# Drain current of a buried-channel MOSFET with a depleted surface

The buried-channel transistor considered here carries its current in an n-type layer that lies under the gate oxide and on top of a p-type substrate. With the surface depleted, the conducting part of the layer is bounded by two depletion regions: one below the oxide, controlled by the gate, and one at the pn junction. Both widen toward the drain. This page derives the widths of these regions, the mobile charge left between them, and the drain current as a closed expression.

## Premises and conventions

**Geometry.** The coordinate $x$ points from the oxide interface ($x=0$) into the silicon. The coordinate $y$ runs from the source ($y=0$) to the drain ($y=L$). The channel width is $W$.

**Doping.** The n layer occupies $0<x<d$ and has the uniform donor density $N_D$. The substrate, $x>d$, has the uniform acceptor density $N_A$ and is thicker than its depletion region. All dopants are ionised. The permittivity of the silicon is $\varepsilon$, and the oxide capacitance per area is $C_{ox}$.

**Voltages.** The source is the reference and is connected to the substrate. The gate voltage is $V_G$ and the drain voltage is $V_D>0$. The local channel voltage $V(y)$ is the potential of the neutral n layer at $y$ minus its value at the source, so $V(0)=0$ and $V(L)=V_D$; contact resistances are set to zero.

**Built-in voltage.** $V_{bi}$ is the potential of the neutral n layer minus that of the neutral substrate when $V=0$.

**Flat-band voltage.** $V_{FB}$ is the gate voltage at which the n layer is neutral up to the oxide where $V=0$. Fixed charges in the oxide and at its interface do not depend on bias, and their effect is contained in $V_{FB}$.

**Approximations.** The derivation uses four:

1. *Gradual channel:* the potential varies so slowly along $y$ that Poisson's equation can be solved in $x$ alone at each $y$.
2. *Depletion approximation:* each depletion region has sharp edges and contains no mobile charge. Between the two regions the n layer is neutral, with electron density $N_D$.
3. *Transport:* electrons carry the current, with a constant bulk mobility $\mu_b$. The state is stationary, without generation or recombination.
4. *Surface holes:* their charge is neglected. A criterion for this is derived below.

**Bias range.** $V_G\le V_{FB}$, and a neutral channel exists from source to drain.

## Step 1: the junction depletion region

At position $y$ the neutral n layer lies higher than the neutral substrate by $V_{bi}+V$. Let the depletion region extend a distance $x_n$ into the n layer and $x_p$ into the substrate.

The electric field vanishes at both outer edges. By Gauss's law the region therefore has no net charge:

$$N_D x_n=N_A x_p .$$

On each side the field magnitude rises linearly from zero at the outer edge to the common value $qN_Dx_n/\varepsilon$ at the junction. The voltage across the region is the area under this triangular profile:

$$V_{bi}+V=\frac{q}{2\varepsilon}\left(N_Dx_n^2+N_Ax_p^2\right).$$

Inserting $x_p=N_Dx_n/N_A$ gives

$$V_{bi}+V=\frac{qN_D}{2\varepsilon}\left(1+\frac{N_D}{N_A}\right)x_n^2. \tag{1}$$

The quantity needed for the channel is the donor charge per area on the n side, $Q_j=qN_Dx_n$. Solving (1) for $x_n^2$ and multiplying by $(qN_D)^2$ yields

$$Q_j(V)=\sqrt{2q\varepsilon N_e\,(V_{bi}+V)},\qquad N_e=\frac{N_AN_D}{N_A+N_D}. \tag{2}$$

The effective density $N_e$ appears because part of the voltage drops in the substrate.

## Step 2: the surface depletion region

Let the surface region extend from $x=0$ to $x=x_s$. With $\phi$ the electrostatic potential and $\phi_n$ its value in the neutral layer, Poisson's equation reads

$$\frac{d^2\phi}{dx^2}=-\frac{qN_D}{\varepsilon},\qquad \phi(x_s)=\phi_n,\qquad \phi'(x_s)=0 .$$

Integrating twice from the edge $x_s$ gives

$$\phi(x)=\phi_n-\frac{qN_D}{2\varepsilon}(x_s-x)^2 .$$

The surface thus lies below the neutral layer by

$$\psi_s=\phi_n-\phi(0)=\frac{qN_Dx_s^2}{2\varepsilon}. \tag{3}$$

The depleted donors carry the positive charge $Q_s=qN_Dx_s$ per area. The field is zero at $x_s$ and the fixed charges do not change, so the gate charge changes by $-Q_s$ relative to flat band. The voltage from gate to surface changes by $-Q_s/C_{ox}$.

At channel voltage $V$, flat band would require $V_G=V_{FB}+V$. The departure from it equals the oxide contribution plus the silicon contribution:

$$V_G-V_{FB}-V=-\frac{Q_s}{C_{ox}}-\psi_s .$$

Define the depleting voltage $u=V-V_G+V_{FB}$. It is non-negative along the channel because $V\ge0$ and $V_G\le V_{FB}$. Then

$$u=\frac{qN_Dx_s}{C_{ox}}+\frac{qN_Dx_s^2}{2\varepsilon}. \tag{4}$$

Multiplication by $2\varepsilon/(qN_D)$ turns this into a quadratic equation:

$$x_s^2+\frac{2\varepsilon}{C_{ox}}x_s-\frac{2\varepsilon u}{qN_D}=0 .$$

The root with $x_s\ge0$ is

$$x_s=\frac{\varepsilon}{C_{ox}}\left[\sqrt{1+au}-1\right],\qquad a=\frac{2C_{ox}^2}{q\varepsilon N_D}. \tag{5}$$

The constant $a$ has the dimension of an inverse voltage. At $u=0$ the width is zero, as flat band requires. The surface charge is

$$Q_s(V)=\frac{qN_D\varepsilon}{C_{ox}}\left[\sqrt{1+a(V-V_G+V_{FB})}-1\right]. \tag{6}$$

## Step 3: the mobile charge

The neutral channel has thickness $d-x_s-x_n$ and electron density $N_D$. Its electron charge per area is negative, with magnitude

$$|Q_n|=qN_D(d-x_s-x_n)=qN_Dd-Q_j-Q_s .$$

With (2) and (6),

$$|Q_n(V)|=qN_Dd-\sqrt{2q\varepsilon N_e(V_{bi}+V)}-\frac{qN_D\varepsilon}{C_{ox}}\left[\sqrt{1+a(V-V_G+V_{FB})}-1\right]. \tag{7}$$

Both subtracted charges increase with $V$. The channel therefore becomes thinner from source to drain.

## Step 4: from charge to current

Inside the neutral channel the electron density is $N_D$ everywhere, so there is no density gradient and no diffusion current. The field along the channel is $-dV/dy$, and the drift current density in the $+y$ direction is

$$J_y=-q\mu_bN_D\frac{dV}{dy}.$$

The drain current $I_D$ is counted positive when it enters the drain terminal, hence when it flows through the channel toward the source. Multiplying by the cross-section $W(d-x_s-x_n)$ and reversing the sign gives

$$I_D=W\mu_b|Q_n(V)|\frac{dV}{dy}.$$

In the stationary state without generation or recombination, $I_D$ is the same at every $y$. Integration from source to drain gives $I_DL$ on the left and changes the variable from $y$ to $V$ on the right:

$$I_D=\mu_b\frac{W}{L}\int_0^{V_D}|Q_n(V)|\,dV. \tag{8}$$

## Step 5: the integral

The three parts of (7) are integrated separately.

The layer charge is constant and contributes $qN_Dd\,V_D$.

For the junction charge, the antiderivative of $\sqrt{V_{bi}+V}$ is $\tfrac23(V_{bi}+V)^{3/2}$, so

$$\int_0^{V_D}Q_j\,dV=\frac23\sqrt{2q\varepsilon N_e}\left[(V_{bi}+V_D)^{3/2}-V_{bi}^{3/2}\right].$$

For the surface charge, the substitution $z=1+a(V-V_G+V_{FB})$ has $dV=dz/a$. The square root then integrates to $\tfrac{2}{3a}z^{3/2}$, and the constant $-1$ gives $-V_D$:

$$\int_0^{V_D}Q_s\,dV=\frac{qN_D\varepsilon}{C_{ox}}\left\{\frac{2}{3a}\left[z_D^{3/2}-z_S^{3/2}\right]-V_D\right\},$$

where the values at the two ends are

$$z_S=1+a(V_{FB}-V_G),\qquad z_D=1+a(V_D-V_G+V_{FB}).$$

Subtracting both integrals from the layer term gives the result:

$$\boxed{\begin{aligned}I_D=\mu_b\frac{W}{L}\Big\{&qN_D\Big(d+\frac{\varepsilon}{C_{ox}}\Big)V_D-\frac23\sqrt{2q\varepsilon N_e}\left[(V_{bi}+V_D)^{3/2}-V_{bi}^{3/2}\right]\\&-\frac{2qN_D\varepsilon}{3aC_{ox}}\left[z_D^{3/2}-z_S^{3/2}\right]\Big\}\end{aligned}} \tag{9}$$

The first 3/2-power term comes from the junction, the second from the gate-controlled surface region.

## Step 6: the upper limit of the drain voltage

Equation (9) requires $|Q_n|>0$ along the channel. Since $|Q_n|$ falls with $V$, its smallest value is at the drain. Suppose $|Q_n(0)|>0$. The function (7) is continuous, decreases strictly and has no lower bound, so it has one zero $V_P$. The requirement is therefore met for $V_D<V_P$.

To find $V_P$, write $t=\varepsilon/C_{ox}$ and $r=N_D/N_A$. At the zero the two depletion regions touch, so $x_s=d-x_n$. Equations (1) and (4) become

$$V_{bi}+V_P=\frac{qN_D}{2\varepsilon}(1+r)x_n^2,$$

$$V_P-V_G+V_{FB}=\frac{qN_D}{2\varepsilon}\left[(d-x_n)^2+2t(d-x_n)\right].$$

Subtracting the second from the first eliminates $V_P$. After expansion of the square, the terms $x_n^2$ and $-x_n^2$ cancel and leave

$$r x_n^2+2(d+t)x_n=K,\qquad K=d^2+2td+\frac{2\varepsilon}{qN_D}(V_{bi}+V_G-V_{FB}).$$

The left side is positive for $x_n>0$, so $K>0$. The two roots then have the negative product $-K/r$, and one of them is positive. Written without a difference of large terms, it is

$$x_P=\frac{K}{d+t+\sqrt{(d+t)^2+rK}} .$$

The pinch-off voltage follows from the junction relation:

$$V_P=\frac{qN_D}{2\varepsilon}(1+r)x_P^2-V_{bi}. \tag{10}$$

## Step 7: conductance and transconductance

Differentiating (8) with respect to its upper limit gives the output conductance:

$$\frac{\partial I_D}{\partial V_D}=\mu_b\frac WL|Q_n(V_D)| .$$

This expression decreases with $V_D$ and tends to zero as $V_D$ approaches $V_P$. At small $V_D$ the current is $\mu_b(W/L)|Q_n(0)|V_D$ to first order, which is the current of a uniform resistor.

The gate voltage enters (9) through $z_S$ and $z_D$, each with derivative $-a$. The factor $\tfrac32$ from the power cancels the factor $\tfrac{2}{3}$, and the transconductance is

$$g_m=\frac{\partial I_D}{\partial V_G}=\mu_b\frac WL\frac{qN_D\varepsilon}{C_{ox}}\left[\sqrt{z_D}-\sqrt{z_S}\right]. \tag{11}$$

By (6) this equals $\mu_b(W/L)\,[Q_s(V_D)-Q_s(0)]$. It is positive: a higher gate voltage narrows the surface depletion region and raises the current.

## Step 8: the criterion for surface holes

Let the holes at the surface share the quasi-Fermi level of the substrate and obey Boltzmann statistics. The surface lies higher than the neutral substrate by $V_{bi}+V-\psi_s$, so the hole density there is

$$p_s=N_A\exp\left[-\frac{q(V_{bi}+V-\psi_s)}{k_BT}\right].$$

Equations (3) and (4) give $V-\psi_s=V_G-V_{FB}+Q_s/C_{ox}$. Since $Q_s$ grows with $V$, the exponent becomes more negative toward the drain. The largest surface hole density is at the source, and the condition $p_s\ll N_D$ needs to be checked there alone.

## Numerical illustration: a silicon model transistor

Consider a model buried-channel transistor at 300 K with these given conditions:

- n layer: $N_D$ = 2 × 10¹⁶ cm⁻³, $d$ = 600 nm
- substrate: $N_A$ = 5 × 10¹⁵ cm⁻³
- channel: $W/L$ = 4
- bias: $V_G$ = 0.2 V, $V_D$ = 2 V

The static dielectric constant of silicon is 11.7 (300 K, compiled value, Ioffe Institute). The remaining parameters are assumed: $C_{ox}$ = 7 × 10⁻⁴ F/m², $V_{bi}$ = 0.7 V, $V_{FB}$ = 1.0 V and $\mu_b$ = 1000 cm²/(V s).

**Bias range.** The gate voltage is below $V_{FB}$, so the surface is depleted along the whole channel. Equation (10) gives $V_P$ = 3.13 V, which is above the drain voltage. At the source $p_s/N_D$ = 3.9 × 10⁻⁹, so the criterion for surface holes is met.

**Charges.** Equation (5) gives $a$ = 2.95 V⁻¹. The widths and the mobile charge at the two ends are:

| Quantity | Source | Drain |
|---|---|---|
| $x_s$ (nm) | 123 | 303 |
| $x_n$ (nm) | 95.1 | 187 |
| neutral thickness (nm) | 382 | 111 |
| $\lvert Q_n\rvert$ (C/m²) | 0.00122 | 3.55 × 10⁻⁴ |

**Current.** The full layer charge would carry 1.54 mA. The junction depletion region removes 0.374 mA of this, and the surface depletion region removes 0.565 mA. Equation (9) combines the three contributions into

$I_D$ = **0.599 mA**.

Equation (11) gives a transconductance of 0.230 mA/V at the same bias. Both values belong to the model transistor with the assumed parameters.

The drain current rises ever more slowly with $V_D$, and a higher gate voltage raises it; the curve for $V_G$ = 0.2 V is almost flat at its right end, close to its pinch-off voltage of 3.13 V. The curves show equation (9) for three gate voltages up to $V_G=V_{FB}$, with the doping, layer thickness, $W/L$ and assumed parameters of the model transistor held fixed.

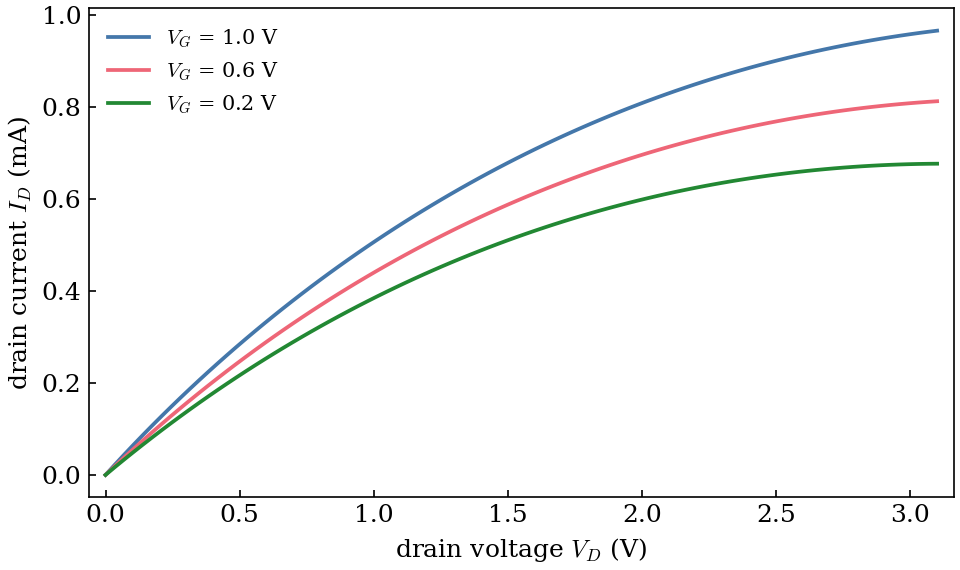

